# Two frequencies, one sheath

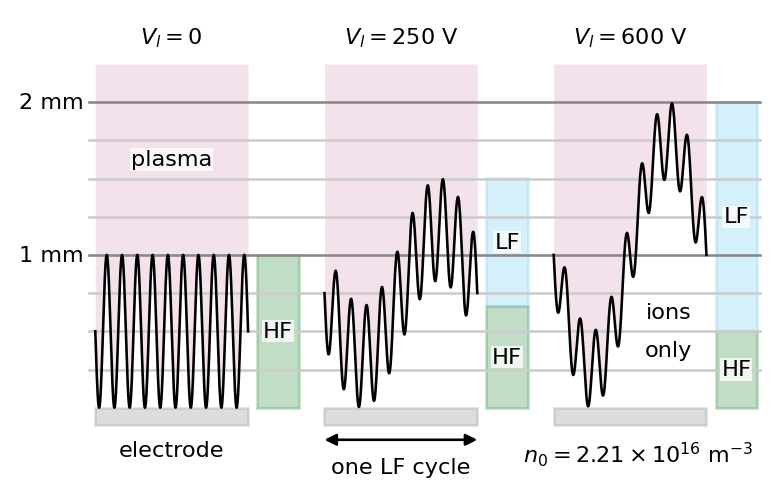

The model sheath has uniform, fixed ion density $n_0$. The high-frequency (HF) voltage amplitude is $V_h=200$ V in all panels; $V_l$ is the low-frequency (LF) amplitude. Bars show peak-to-peak edge motion.

**1. How does maximum thickness $s$ scale with voltage?**

Compare the full bar stacks in the outer panels. Total amplitude rises fourfold, from 200 to 800 V, and the stack doubles: $s\propto\sqrt{V_l+V_h}$.

**2. What happens to the HF current?**

At fixed density and frequency, it follows the green bar's height, $h$. The voltage share sets $h=sV_h/(V_l+V_h)$, so at fixed $V_h$, $h\propto(V_l+V_h)^{-1/2}$. The right-to-left green ratio is the current ratio at 600 V. With ions accelerating and thinning out (collisionless, electron temperature 3 eV), it would be 0.40.

**3. Which $V_l$ reduces the right-hand current by that same green-bar ratio again?**

Another fourfold rise in total amplitude is needed, to 3200 V. Hence $V_l=3000$ V.

**4. At $V_l=600$ V, which $V_h$ restores the left-hand current?**

Equal green heights require

$$\frac{V_h}{\sqrt{600+V_h}}=\sqrt{200},$$

with voltages in volts, giving $V_h\approx461$ V. Doubling $V_h$ falls short because HF voltage also thickens the sheath.